\section{Threshold shift by a passing wordline through a depleted wall}

Consider a DRAM access transistor whose channel lies on one face of a thin silicon wall. Its own wordline, the access gate, covers that face. A second wordline, the passing gate, addresses other cells and runs along the opposite face. We derive how the threshold voltage $V_T$ of the access gate depends on the voltage $V_{\mathrm{pass}}$ of the passing gate.

\subsection{Premises and conventions}

The wall occupies $0\le x\le t$ and has permittivity $\varepsilon_s$. At the near surface, $x=0$, an insulator of thickness $t_1$ and permittivity $\varepsilon_1$ separates it from the access gate at voltage $V_G$. At the far surface, $x=t$, an insulator of thickness $t_2$ and permittivity $\varepsilon_2$ separates it from the passing gate. Charges and capacitances are taken per unit area, with
\begin{equation}
C_1=\frac{\varepsilon_1}{t_1},\qquad C_{\mathrm{Si}}=\frac{\varepsilon_s}{t},\qquad C_2=\frac{\varepsilon_2}{t_2}.
\end{equation}
The elementary charge is $q>0$, the thermal voltage is $\phi_t=k_BT/q$, and a prime denotes $d/dx$. The potential in the wall is $\psi(x)$, with surface values $\psi_1=\psi(0)$ and $\psi_2=\psi(t)$. We adopt five premises.

\begin{enumerate}
\item The problem is static and one-dimensional, and the gates are ideal conductors.

\item The wall contains a uniform density $N_A$ of ionised acceptors. The insulators carry no current, and there are no interface traps. Work-function differences and fixed insulator charges are absorbed in constant flat-band voltages $V_{F1}$ and $V_{F2}$. Each is the gate voltage at which the adjoining surface has $\psi=0$ and no field on the silicon side.

\item Holes are in equilibrium with a body contact and electrons with the source. Body, source and drain are at zero voltage. The carriers obey Boltzmann statistics, and the zero of $\psi$ is chosen where the hole density equals $N_A$:
\begin{equation}
p=N_A e^{-\psi/\phi_t},\qquad n=N_A e^{(\psi-\psi_T)/\phi_t},\qquad \psi_T=2\phi_t\ln\frac{N_A}{n_i}.
\label{eq:carriers}
\end{equation}
Here $n_i<N_A$ is the intrinsic density, so that $np=n_i^2$ and $\psi_T>0$.

\item The threshold $V_T$ is the lowest access-gate voltage at which $\psi_1$ reaches $\psi_T$, that is, at which the electron density at the near surface reaches $N_A$.

\item The depletion approximation holds. Mobile charge is omitted wherever $0<\psi<\psi_T$, the range in which both $n$ and $p$ are below $N_A$. A surface that reaches $\psi=0$ is accumulated and takes up a sheet of holes without further change of potential. A surface that reaches $\psi_T$ is inverted and takes up a sheet of electrons in the same way.
\end{enumerate}

Premise 5 leads to a piecewise linear law for $V_T$. We shall afterwards drop it and bound the coupling from premises 1 to 4.

\subsection{Charge balance at the two surfaces}

Poisson's equation in the wall is
\begin{equation}
\varepsilon_s\psi''=qN_A-q(p-n).
\label{eq:poisson}
\end{equation}
By Gauss's law, the displacement that enters the wall from either gate is the insulator capacitance times the voltage across the insulator, measured from its flat-band value. The inward direction is $+x$ at the near surface and $-x$ at the far surface, and the field is $-\psi'$. Hence
\begin{align}
-\varepsilon_s\psi'(0)&=C_1(V_G-V_{F1}-\psi_1),\label{eq:bc1}\\
\varepsilon_s\psi'(t)&=C_2(V_{\mathrm{pass}}-V_{F2}-\psi_2).\label{eq:bc2}
\end{align}
Any sheet of carriers is counted as lying inside the wall.

To express the surface fields through the surface potentials, multiply $\varepsilon_s\psi''$ by the weights $1-x/t$ and $x/t$ and integrate by parts:
\begin{align}
\int_0^t\Bigl(1-\frac{x}{t}\Bigr)\varepsilon_s\psi''\,dx&=-\varepsilon_s\psi'(0)+C_{\mathrm{Si}}(\psi_2-\psi_1),\label{eq:mom1}\\
\int_0^t\frac{x}{t}\,\varepsilon_s\psi''\,dx&=\varepsilon_s\psi'(t)-C_{\mathrm{Si}}(\psi_2-\psi_1).\label{eq:mom2}
\end{align}
Each weight has the integral $t/2$. The same operations on the right side of Eq.~\eqref{eq:poisson} therefore give $Q_d/2-Q_1$ and $Q_d/2-Q_2$, where $Q_d=qN_At$ is the magnitude of the acceptor charge and
\begin{equation}
Q_1=q\int_0^t\Bigl(1-\frac{x}{t}\Bigr)(p-n)\,dx,\qquad
Q_2=q\int_0^t\frac{x}{t}\,(p-n)\,dx
\label{eq:Q12}
\end{equation}
are the shares of the mobile charge assigned to the two surfaces. A sheet at the far surface contributes its whole charge to $Q_2$ and nothing to $Q_1$. Eliminating the surface fields with Eqs.~\eqref{eq:bc1} and \eqref{eq:bc2} yields
\begin{align}
C_1(V_G-V_{F1}-\psi_1)&=C_{\mathrm{Si}}(\psi_1-\psi_2)+\tfrac12Q_d-Q_1,\label{eq:bal1}\\
C_2(V_{\mathrm{pass}}-V_{F2}-\psi_2)&=C_{\mathrm{Si}}(\psi_2-\psi_1)+\tfrac12Q_d-Q_2.\label{eq:bal2}
\end{align}
These are the charge balances of three capacitors in series, with half of the acceptor charge placed on each internal node. Premise 5 has not yet been used.

\subsection{The fully depleted wall at threshold}

If the interior holds no mobile charge, Eq.~\eqref{eq:poisson} integrates to the parabola
\begin{equation}
\psi(x)=\psi_1+(\psi_2-\psi_1)\frac{x}{t}-\frac{qN_A}{2\varepsilon_s}\,x(t-x).
\label{eq:parabola}
\end{equation}
This solution agrees with premise 5 provided that $0<\psi<\psi_T$ throughout the interior. At threshold $\psi_1=\psi_T$, while $\psi_2$ lies between $0$ and $\psi_T$. The parabola is convex and lies below its chord, so the upper condition is met. At each $x$ the potential increases with $\psi_2$, so it suffices to check the lower condition for $\psi_2=0$, where
\begin{equation}
\psi(x)=\Bigl(1-\frac{x}{t}\Bigr)\Bigl(\psi_T-\frac{qN_At\,x}{2\varepsilon_s}\Bigr).
\end{equation}
This is positive for all $0<x<t$ if
\begin{equation}
t\le W_d=\sqrt{\frac{2\varepsilon_s\psi_T}{qN_A}}.
\label{eq:full}
\end{equation}
We take Eq.~\eqref{eq:full} as the condition of full depletion.

At threshold the electron sheet at the near surface is just about to form, so $Q_1=0$. Setting $V_G=V_T$ and $\psi_1=\psi_T$ in Eq.~\eqref{eq:bal1} gives
\begin{equation}
V_T=V_{F1}+\psi_T+\frac{Q_d}{2C_1}+\frac{C_{\mathrm{Si}}}{C_1}(\psi_T-\psi_2).
\label{eq:VTpsi}
\end{equation}
Every quantity on the right except $\psi_2$ is a constant. The passing gate thus acts on the threshold through the potential of the far surface, and it remains to find that potential in each state of the surface.

\subsection{Far surface depleted}

For $0<\psi_2<\psi_T$ there is no sheet at the far surface, and $Q_2=0$. With $\psi_1=\psi_T$, Eq.~\eqref{eq:bal2} is linear in $\psi_2$ and has the solution
\begin{equation}
\psi_2=\frac{C_2(V_{\mathrm{pass}}-V_{F2})+C_{\mathrm{Si}}\psi_T-\tfrac12Q_d}{C_{\mathrm{Si}}+C_2}.
\label{eq:psi2}
\end{equation}
The far surface follows the passing gate with the divider ratio $C_2/(C_{\mathrm{Si}}+C_2)$. Substitution in Eq.~\eqref{eq:VTpsi} gives
\begin{equation}
V_T=V_{F1}+\psi_T+\frac{Q_d}{2C_1}\Bigl(1+\frac{C_{\mathrm{Si}}}{C_{\mathrm{Si}}+C_2}\Bigr)
-k_0\,(V_{\mathrm{pass}}-V_{F2}-\psi_T),
\label{eq:VT}
\end{equation}
where the coupling coefficient $k_0$ is the product of the divider ratio and $C_{\mathrm{Si}}/C_1$. The slope is therefore
\begin{equation}
\boxed{\;\frac{dV_T}{dV_{\mathrm{pass}}}=-k_0=-\frac{C_{\mathrm{Si}}C_2}{C_1\,(C_{\mathrm{Si}}+C_2)}\;}
\label{eq:slope}
\end{equation}
for a fully depleted wall with a depleted far surface.

Charge neutrality explains the form of this result. With $\psi_1$ held at $\psi_T$, a step $\delta V_{\mathrm{pass}}$ charges the series combination of $C_2$ and $C_{\mathrm{Si}}$ and adds the charge $C_{\mathrm{Si}}C_2\,\delta V_{\mathrm{pass}}/(C_{\mathrm{Si}}+C_2)$ to the passing gate. The charge of the depleted wall cannot change, so the access gate must lose the same amount. Its charge changes by $C_1\,\delta V_T$, and Eq.~\eqref{eq:slope} follows.

The sign is negative: raising the passing wordline lowers the threshold and reduces the margin between $V_T$ and a fixed off-state voltage of the access gate. The coefficient is independent of the doping and of the flat-band voltages. If both insulators have the permittivity $\varepsilon_{\mathrm{ox}}$, it becomes
\begin{equation}
k_0=\frac{1/C_1}{1/C_2+1/C_{\mathrm{Si}}}=\frac{t_1}{t_2+(\varepsilon_{\mathrm{ox}}/\varepsilon_s)\,t}.
\label{eq:thick}
\end{equation}
A thinner access-gate insulator weakens the coupling, as does a thicker passing-gate insulator or a thicker wall that still satisfies Eq.~\eqref{eq:full}.

\subsection{Far surface accumulated or inverted}

The depleted range ends where Eq.~\eqref{eq:psi2} gives $\psi_2=0$ or $\psi_2=\psi_T$. The corresponding passing-gate voltages are
\begin{align}
V_{\mathrm{pass}}^{\mathrm{acc}}&=V_{F2}-\frac{C_{\mathrm{Si}}}{C_2}\psi_T+\frac{Q_d}{2C_2},\label{eq:Vacc}\\
V_{\mathrm{pass}}^{\mathrm{inv}}&=V_{F2}+\psi_T+\frac{Q_d}{2C_2}.\label{eq:Vinv}
\end{align}
Below the first, premise 5 pins $\psi_2$ at zero, and Eq.~\eqref{eq:bal2} gives a hole sheet $Q_2=C_2(V_{\mathrm{pass}}^{\mathrm{acc}}-V_{\mathrm{pass}})>0$. Above the second, $\psi_2$ is pinned at $\psi_T$, and the same equation gives an electron sheet $Q_2=-C_2(V_{\mathrm{pass}}-V_{\mathrm{pass}}^{\mathrm{inv}})<0$. In both cases the sheet compensates every further change of charge on the passing gate. Equation~\eqref{eq:VTpsi} then gives the constant thresholds
\begin{align}
V_T^{\mathrm{acc}}&=V_{F1}+\Bigl(1+\frac{C_{\mathrm{Si}}}{C_1}\Bigr)\psi_T+\frac{Q_d}{2C_1},\label{eq:VTacc}\\
V_T^{\mathrm{inv}}&=V_{F1}+\psi_T+\frac{Q_d}{2C_1},\label{eq:VTinv}
\end{align}
so that $dV_T/dV_{\mathrm{pass}}=0$ for a pinned far surface.

The full curve consists of two plateaus joined by a straight line. The threshold falls by $(C_{\mathrm{Si}}/C_1)\psi_T$ across a window of passing-gate voltage of width $(1+C_{\mathrm{Si}}/C_2)\psi_T$, and the ratio of these two voltages is $k_0$.

The plateaus depend on the supply of carriers in premise 3. If $Q_2$ were held fixed instead, it would enter Eq.~\eqref{eq:bal2} as another constant, and the slope would again be $-k_0$. On the inversion plateau, moreover, electrons already occupy the far surface when the near surface reaches threshold. There $V_T$ marks the formation of the near channel, and a far sheet that joins source and drain is a conducting path in its own right.

\subsection{Coupling with distributed carriers}

We now drop premise 5 and retain the densities of Eq.~\eqref{eq:carriers} everywhere in the wall. Start from a solution at threshold, and change both gate voltages infinitesimally so that $\psi_1$ stays at $\psi_T$. Since $\delta n=n\,\delta\psi/\phi_t$ and $\delta p=-p\,\delta\psi/\phi_t$, Eq.~\eqref{eq:poisson} gives
\begin{equation}
\delta\psi''=\kappa^2(x)\,\delta\psi,\qquad \kappa^2=\frac{q(n+p)}{\varepsilon_s\phi_t}>0,\qquad \delta\psi(0)=0.
\end{equation}
Write $\delta\psi=a\,g(x)$, where $a$ is a constant and $g$ solves $g''=\kappa^2g$ with $g(0)=0$ and $g'(0)=1$. The boundary conditions \eqref{eq:bc1} and \eqref{eq:bc2} give
\begin{equation}
\delta V_T=-\frac{\varepsilon_sa}{C_1},\qquad
\delta V_{\mathrm{pass}}=a\,g(t)+\frac{\varepsilon_sa}{C_2}\,g'(t).
\end{equation}
Their ratio defines the coupling $k$:
\begin{equation}
k=-\frac{dV_T}{dV_{\mathrm{pass}}}=\frac{C_{\mathrm{Si}}C_2}{C_1\,[\,C_{\mathrm{Si}}\,g'(t)+C_2\,g(t)/t\,]}.
\label{eq:kgen}
\end{equation}
Without carriers $g=x$, and $k=k_0$. To bound their effect, introduce the dimensionless moment
\begin{equation}
m=\int_0^t\kappa^2x\,dx\;\ge\;\frac{|Q_2|}{C_{\mathrm{Si}}\phi_t},
\label{eq:m}
\end{equation}
where the inequality follows from Eq.~\eqref{eq:Q12} and $n+p\ge|p-n|$.

The function $g$ starts with unit slope, and $g'$ increases as long as $g$ is positive. Hence $g$ cannot return to zero, and $g\ge x$ throughout the wall. Integrating its differential equation gives
\begin{equation}
g'(t)=1+\int_0^t\kappa^2g\,dx\ge1+m,\qquad \frac{g(t)}{t}\ge1.
\end{equation}
Because $g'$ increases, we also have $g\le xg'$, and so $g''/g'\le\kappa^2x$. Integration of this inequality gives $g(t)/t\le g'(t)\le e^m$. Inserting both sets of bounds in Eq.~\eqref{eq:kgen}, we obtain
\begin{equation}
k_0e^{-m}\le k\le\frac{C_{\mathrm{Si}}C_2}{C_1\,[\,C_{\mathrm{Si}}(1+m)+C_2\,]},
\label{eq:bounds}
\end{equation}
and, with Eq.~\eqref{eq:m},
\begin{equation}
k\le\frac{C_{\mathrm{Si}}C_2}{C_1\,(C_{\mathrm{Si}}+C_2+|Q_2|/\phi_t)}.
\label{eq:screen}
\end{equation}
Under premises 1 to 4, therefore, $k_0$ is an upper bound on the coupling, and $k$ approaches it as $m\to0$. An accumulation or inversion layer at the far surface drives the coupling to zero at least as fast as $1/|Q_2|$. For $|Q_2|\gg(C_{\mathrm{Si}}+C_2)\phi_t$, Eq.~\eqref{eq:screen} gives $k\ll k_0$.

\subsection{Numerical illustration}

Take a wall of thickness $t=10$~nm between equal oxides with $t_1=t_2=5$~nm, at $T=300$~K. The remaining parameters are assumed, and the results are those of this model: relative permittivities of $12$ for the wall and $4$ for the oxides, $N_A=10^{17}\,\mathrm{cm^{-3}}$, $n_i=10^{10}\,\mathrm{cm^{-3}}$, and $V_{F1}=V_{F2}=-0.4$~V.

These values give $\psi_T=0.833$~V and $W_d=105$~nm, so the wall satisfies Eq.~\eqref{eq:full}. The capacitances are $C_{\mathrm{Si}}=1.06\,\mu\mathrm{F/cm^2}$ and $C_1=C_2=0.708\,\mu\mathrm{F/cm^2}$. Equation~\eqref{eq:slope} yields
\begin{equation}
\frac{dV_T}{dV_{\mathrm{pass}}}=-0.600.
\end{equation}
In the depletion approximation this slope holds from $V_{\mathrm{pass}}^{\mathrm{acc}}=-1.64$~V to $V_{\mathrm{pass}}^{\mathrm{inv}}=0.445$~V. Across that window the threshold falls from $V_T^{\mathrm{acc}}=1.69$~V to $V_T^{\mathrm{inv}}=0.445$~V.

Let the passing wordline rise from $-0.3$~V to $0.2$~V. Both voltages lie inside the window, so Eq.~\eqref{eq:VT} applies. The threshold drops from $0.891$~V to $0.591$~V, and the off-state margin of the access transistor shrinks by $300$~mV.

A straight descent of slope $-k_0$ joins the accumulation plateau on the left to the inversion plateau on the right in each curve of $V_T$ against $V_{\mathrm{pass}}$, drawn in the depletion approximation for walls of $10$, $20$ and $40$~nm with the same $5$~nm oxides and all other parameters unchanged. A thicker wall has a gentler slope and a narrower window, so its accumulation plateau lies lower, while the inversion plateau barely moves. The marked step from $-0.3$~V to $0.2$~V lies inside all three windows and costs the thinnest wall the most margin.

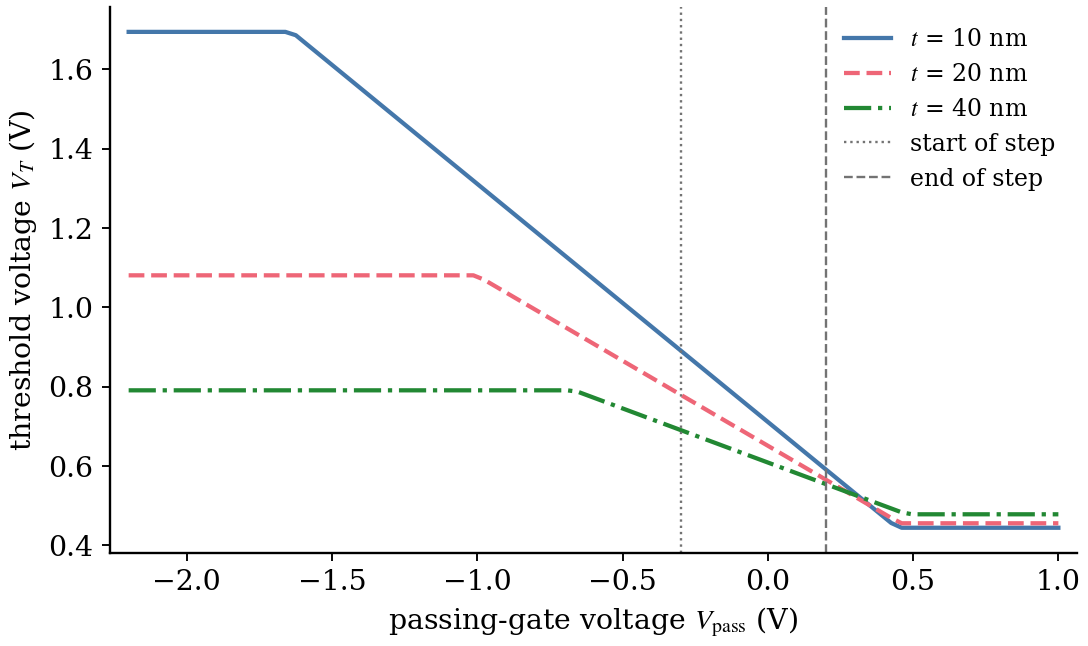

Evaluating Eq.~\eqref{eq:m} on the parabola \eqref{eq:parabola} gives the estimates $m=0.0042$ at the start of this step and $m=0.034$ at its end. With the larger value, Eq.~\eqref{eq:bounds} places $k$ between $0.580$ and $0.588$. If instead the far surface is driven into accumulation or inversion until $|Q_2|/q=5 \times 10^{12}\,\mathrm{cm^{-2}}$, Eq.~\eqref{eq:screen} limits the coupling to $k\le0.032$, less than a tenth of its value for the depleted surface.